# Electrode loading condition for a film bulk resonator

## Statement

A piezoelectric film of thickness $d$ lies between two equal electrodes, each of thickness $h$. The film has mass density $\rho_p$, stiffened longitudinal velocity $v_D$ and acoustic impedance $Z_p=\rho_p v_D$. Each electrode has density $\rho_e$, longitudinal velocity $v_e$ and impedance $Z_e=\rho_e v_e$. The outer electrode faces are free.

**Loading condition.** The angular frequency $\omega$ of the fundamental parallel resonance is the lowest positive root of

$$Z_p\cot\frac{\omega d}{2v_D}=Z_e\tan\frac{\omega h}{v_e}. \tag{1}$$

**Thin electrodes.** Let $f_0=v_D/(2d)$ be the parallel resonance frequency at $h=0$, and let $\delta=(f-f_0)/f_0$ with $f=\omega/2\pi$. Define

$$\mu=\frac{2\rho_e h}{\rho_p d},\qquad r=\frac{Z_e}{Z_p}.$$

Here $\mu$ is the mass of both electrodes divided by the mass of the film. For $\mu\to0$ at fixed $r$,

$$\delta=-\mu+\mu^2+\left[\frac{\pi^2}{12}\left(1-\frac1{r^2}\right)-1\right]\mu^3+O(\mu^4), \tag{2}$$

so that to first order

$$\frac{\delta f}{f_0}=-\frac{2\rho_e h}{\rho_p d}. \tag{3}$$

**Bound.** If $Z_e\ge Z_p$, then for every $\mu>0$

$$\frac{f_0}{1+\mu}\le f<f_0. \tag{4}$$

**Film thickness for a required frequency.** If $\omega h/v_e<\pi/2$, the film thickness that places the fundamental parallel resonance at $\omega$ is

$$d=\frac{2v_D}{\omega}\arctan\frac{Z_p}{Z_e\tan(\omega h/v_e)}. \tag{5}$$

## Premises and conventions

1. The $z$ axis is normal to the layers. The film occupies $|z|<d/2$, and the electrodes occupy $d/2<|z|<d/2+h$.
2. The layers extend without limit in the lateral directions. All fields depend on $z$ and time alone, and the displacement $u$ is along $z$. Lateral stresses then have no lateral gradient and exert no net force on a volume element.
3. The layers are linear, lossless and rigidly bonded. Displacement and normal stress $T$ are continuous at each interface.
4. The film's polar axis is along $z$. With strain $S=\partial u/\partial z$, electric field $E$ and electric displacement $D$ along $z$, it obeys
$$T=c^E S-eE,\qquad D=eS+\varepsilon E, \tag{6}$$
where $c^E$ is the stiffness at constant field, $e\neq0$ the piezoelectric constant and $\varepsilon$ the permittivity at constant strain.
5. The electric field is quasi-static and the film holds no free charge, so $\partial D/\partial z=0$.
6. The electrodes are perfect conductors with $T=c_eS$ and $v_e=\sqrt{c_e/\rho_e}$.
7. Time dependence is $e^{j\omega t}$ with $\omega>0$. A parallel resonance is a pole of the electrical impedance: a finite voltage exists there at zero current.

## Proof of the loading condition

### Step 1: stiffened film

The second relation in (6) gives $E=(D-eS)/\varepsilon$. Substitution into the first gives

$$T=c^D S-\eta D,\qquad c^D=c^E+\frac{e^2}{\varepsilon},\qquad \eta=\frac e\varepsilon. \tag{7}$$

Because $D$ is uniform, its term drops out of $\partial T/\partial z$. Newton's law becomes

$$-\rho_p\omega^2u=c^D\frac{\partial^2u}{\partial z^2}.$$

Its general solution is

$$u=A\sin kz+B\cos kz,\qquad k=\frac{\omega}{v_D},\qquad v_D=\sqrt{\frac{c^D}{\rho_p}}. \tag{8}$$

The relation $c^Dk=\omega Z_p$ follows from $c^D=\rho_pv_D^2$.

### Step 2: an electrode as a mechanical load

In the upper electrode, the solution whose stress vanishes at $z=d/2+h$ is

$$u=C\cos\left[\frac{\omega}{v_e}\left(\frac d2+h-z\right)\right].$$

Its stress is

$$T=c_e\frac{\partial u}{\partial z}=\omega Z_e C\sin\left[\frac{\omega}{v_e}\left(\frac d2+h-z\right)\right],$$

since $c_e/v_e=Z_e$. Let $\theta=\omega h/v_e$ and $t=\tan\theta$, with $\cos\theta\neq0$. Division of stress by displacement at the inner face gives

$$T(d/2)=\omega Z_e t\,u(d/2). \tag{9}$$

Reflection $z\to-z$ reverses the derivative in the stress and hence the sign of the load relation:

$$T(-d/2)=-\omega Z_e t\,u(-d/2). \tag{10}$$

### Step 3: matching the layers

Let $\varphi=\omega d/(2v_D)$. Insertion of (7) and (8) into (9) and (10) gives

$$\omega Z_p(A\cos\varphi-B\sin\varphi)-\eta D=\omega Z_et(A\sin\varphi+B\cos\varphi),$$

$$\omega Z_p(A\cos\varphi+B\sin\varphi)-\eta D=\omega Z_et(A\sin\varphi-B\cos\varphi).$$

Half the sum of these equations is

$$\omega A\,(Z_p\cos\varphi-Z_et\sin\varphi)=\eta D. \tag{11}$$

Half their difference is

$$B\,(Z_p\sin\varphi+Z_et\cos\varphi)=0. \tag{12}$$

The electrical drive enters the equation for $A$ and is absent from that for $B$. The two families of motion are therefore separate.

### Step 4: electrical impedance

Take the lower electrode as the positive terminal. The voltage is

$$V=\int_{-d/2}^{d/2}E\,dz=\int_{-d/2}^{d/2}\left(\frac D\varepsilon-\eta\frac{\partial u}{\partial z}\right)dz=\frac{Dd}{\varepsilon}-2\eta A\sin\varphi.$$

The $B$ term has equal displacements at the two film faces and contributes no voltage. For electrode area $\Sigma$, the charge on the lower electrode is $\Sigma D$, and the current into it is $j\omega\Sigma D$. Define

$$C_0=\frac{\varepsilon\Sigma}{d},\qquad K^2=\frac{e^2}{\varepsilon c^D}.$$

Equation (11) supplies $A$. With $\varepsilon\eta^2=K^2c^D$ and $c^D/Z_p=v_D$, the impedance is

$$Z_{\rm el}=\frac{1}{j\omega C_0}\left[1-\frac{K^2}{\varphi}\,\frac{1}{\cot\varphi-r\tan\theta}\right]. \tag{13}$$

A zero of $\cot\varphi-r\tan\theta$ makes the bracket diverge, because $K^2>0$. This zero is condition (1). Equation (11) shows the same state from the mechanical side: $A$ can be nonzero while $D=0$.

### Step 5: the fundamental root

The definitions of $r$, $\theta$, $\varphi$ and $\mu$ give

$$r\theta=\frac{\rho_ev_e}{\rho_pv_D}\,\frac{\omega h}{v_e}=\frac{\rho_eh}{\rho_p}\,\frac{\omega}{v_D}=\frac{2\rho_eh}{\rho_pd}\,\varphi=\mu\varphi.$$

Condition (1) therefore reads $F(\varphi)=0$ with

$$F(\varphi)=\cot\varphi-r\tan\frac{\mu\varphi}{r}. \tag{14}$$

Consider the interval $0<\varphi<\varphi_m$, where $\varphi_m$ is the smaller of $\pi/2$ and $\pi r/(2\mu)$. Both functions in (14) are continuous there, and

$$F'(\varphi)=-\frac1{\sin^2\varphi}-\frac{\mu}{\cos^2(\mu\varphi/r)}<0.$$

At the lower end $F\to+\infty$. At the upper end there are two cases:

- If $\mu<r$, then $\varphi_m=\pi/2$ and $F(\pi/2)=-r\tan[\pi\mu/(2r)]<0$.
- If $\mu\ge r$, the tangent diverges at $\varphi_m$ while the cotangent stays finite, so $F\to-\infty$.

In both cases there is one root in the interval, and it is the lowest positive root. It satisfies $\varphi<\pi/2$. At $h=0$ the condition is $\cot\varphi=0$, whose lowest root is $\varphi=\pi/2$, or $f_0=v_D/(2d)$. Electrode loading therefore lowers the fundamental parallel resonance. This completes the proof of (1).

## Proof of the thin-electrode formula

Because $\varphi$ is proportional to frequency, $\varphi=(\pi/2)(1+\delta)$. The identity $\cot(\pi/2+x)=-\tan x$ turns $F=0$ into

$$\tan\frac{\pi\delta}{2}=-r\tan\left[\frac{\pi\mu}{2r}(1+\delta)\right]. \tag{15}$$

The difference of the two sides is analytic near $\mu=\delta=0$. Its derivative with respect to $\delta$ at that point is $\pi/2$, which is nonzero. By the implicit function theorem, (15) has one analytic solution $\delta(\mu)$ near the origin with $\delta(0)=0$.

Expansion of both tangents by $\tan x=x+x^3/3+O(x^5)$ and division by $\pi/2$ give

$$\delta+\frac{\pi^2}{12}\delta^3=-\mu(1+\delta)-\frac{\pi^2\mu^3}{12r^2}(1+\delta)^3+O(\mu^5). \tag{16}$$

Set $\delta=a_1\mu+a_2\mu^2+a_3\mu^3+O(\mu^4)$ and compare powers:

- First order: $a_1=-1$.
- Second order: $a_2=-a_1=1$.
- Third order: $a_3+\dfrac{\pi^2}{12}a_1^3=-a_2-\dfrac{\pi^2}{12r^2}$, hence $a_3=\dfrac{\pi^2}{12}\left(1-\dfrac1{r^2}\right)-1$.

These coefficients give (2). For sufficiently small positive $\mu$, this solution has $-1<\delta<0$ and $\mu<r$. It lies in the interval of Step 5 and is the fundamental root by uniqueness. The first-order term is (3).

The electrode velocity $v_e$ is absent from the first two orders. To those orders the shift depends on the electrodes through their mass per area; their elasticity enters at third order through $r$.

## Proof of the bound and of the thickness formula

The upper bound in (4) was proved in Step 5. For the lower bound, let $r\ge1$. If $\mu\varphi<\pi/2$, convexity of the tangent on $[0,\pi/2)$ and $\tan0=0$ give

$$r\tan\frac{\mu\varphi}{r}\le\tan\mu\varphi.$$

At the fundamental root the left side equals $\cot\varphi=\tan(\pi/2-\varphi)$. The tangent increases on this interval, so

$$\frac\pi2-\varphi\le\mu\varphi,\qquad\text{or}\qquad \varphi\ge\frac{\pi}{2(1+\mu)}.$$

If $\mu\varphi\ge\pi/2$, the inequality $\pi/2-\varphi\le\mu\varphi$ holds because $\varphi>0$. Division by $\pi/2$ gives (4) in both cases. It follows that

$$|\delta|\le\frac{\mu}{1+\mu}<\mu\qquad(Z_e\ge Z_p).$$

The linear formula (3) thus overstates the frequency drop when $Z_e\ge Z_p$. For $r=1$, the convexity relation is an equality and $f=f_0/(1+\mu)$.

For (5), fix $\omega$ and $h$ with $0<\theta<\pi/2$. The right side of (1) is then positive. The cotangent decreases from $+\infty$ to $0$ on $0<\varphi<\pi/2$, so one value of $\varphi$ in this interval satisfies (1):

$$\varphi=\arctan\frac{Z_p}{Z_e\tan\theta}.$$

The relation $d=2v_D\varphi/\omega$ gives (5). Since $\varphi<\pi/2$ and $\theta<\pi/2$, the root lies in the interval of Step 5 and is the fundamental one.

## Numerical illustration: ZnO film with gold electrodes

The model has a ZnO film of thickness 1 µm with its $c$ axis along $z$, and gold electrodes with a cube axis along $z$. The relevant electrode stiffness is then $c_e=C_{11}$.

**Film.** The compiled lattice constants are $a=$ 3.25 Å and $c=$ 5.207 Å (arXiv:1206.3780). A hexagonal wurtzite cell has volume $\sqrt3a^2c/2$ and contains two ZnO units. With atomic masses of 65.38 amu for Zn and 15.999 amu for O,

$$\rho_p=\frac{4(m_{\rm Zn}+m_{\rm O})}{\sqrt3\,a^2c}$$

gives 5674 kg/m³. The compiled stiffness $C_{33}=$ 209.5 GPa (Oses 2018) is taken as $c^E$. The coupling is an assumed $K^2=$ 0.08. From (7) and the definition of $K^2$, $c^E=c^D(1-K^2)$, so

$$v_D=\sqrt{\frac{C_{33}}{(1-K^2)\rho_p}}.$$

This velocity is 6335 m/s, and $f_0$ is 3.167 GHz.

**Electrodes.** The compiled stiffness is $C_{11}=$ 192.44 GPa (Blaschke). The electrode density is an assumed 19000 kg/m³. These values give $v_e=$ 3183 m/s and $r=$ 1.68. Since $r>1$, bound (4) applies.

For each electrode thickness, the root of (14) gives the full result. The table compares it with (3) and (2).

| $h$ (nm) | $\delta$ from (3) (%) | $\delta$ from (2), to third order (%) | $\delta$ from (1) (%) | $f$ (GHz) |
|---:|---:|---:|---:|---:|
| 5 | −3.35 | −3.24 | −3.24 | 3.06 |
| 20 | −13.4 | −11.7 | −11.7 | 2.80 |
| 50 | −33.5 | −24.0 | −24.5 | 2.39 |

In all three rows, (3) overstates the drop, as (4) requires.

How thick can the electrodes become before the thin-electrode formulas fail? The plot shows $\delta$ against $h$ from (1), (2) and (3), for the same materials and a film thickness fixed at 1 µm. The linear formula separates steadily from the full result, while the third-order formula stays close to it up to about 50 nm and then visibly understates the drop.

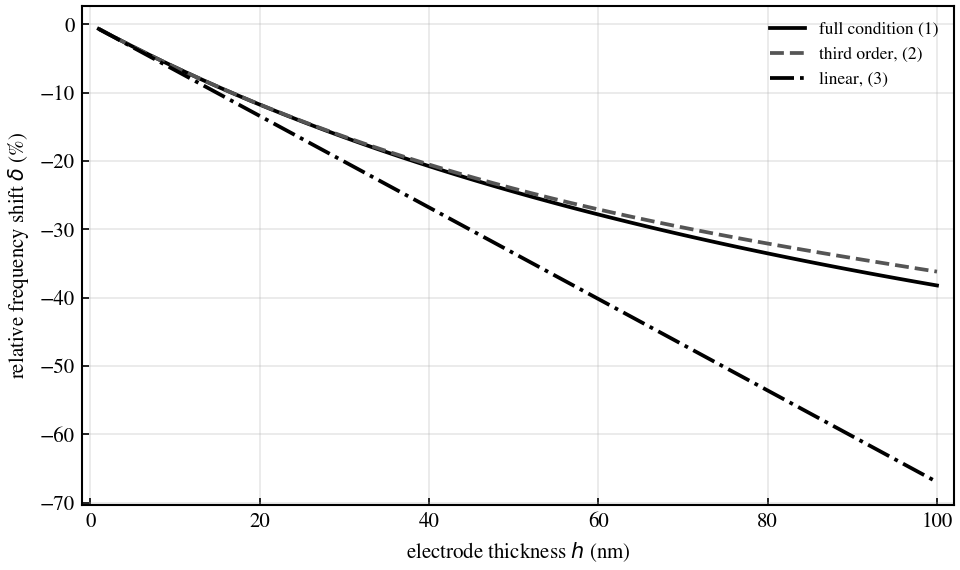

To restore the resonance to $f_0$ with electrodes of 20 nm each, (5) requires a film thickness of 0.867 µm in place of 1 µm. These frequencies and thicknesses are results of the model, since they rest on the assumed coupling and electrode density.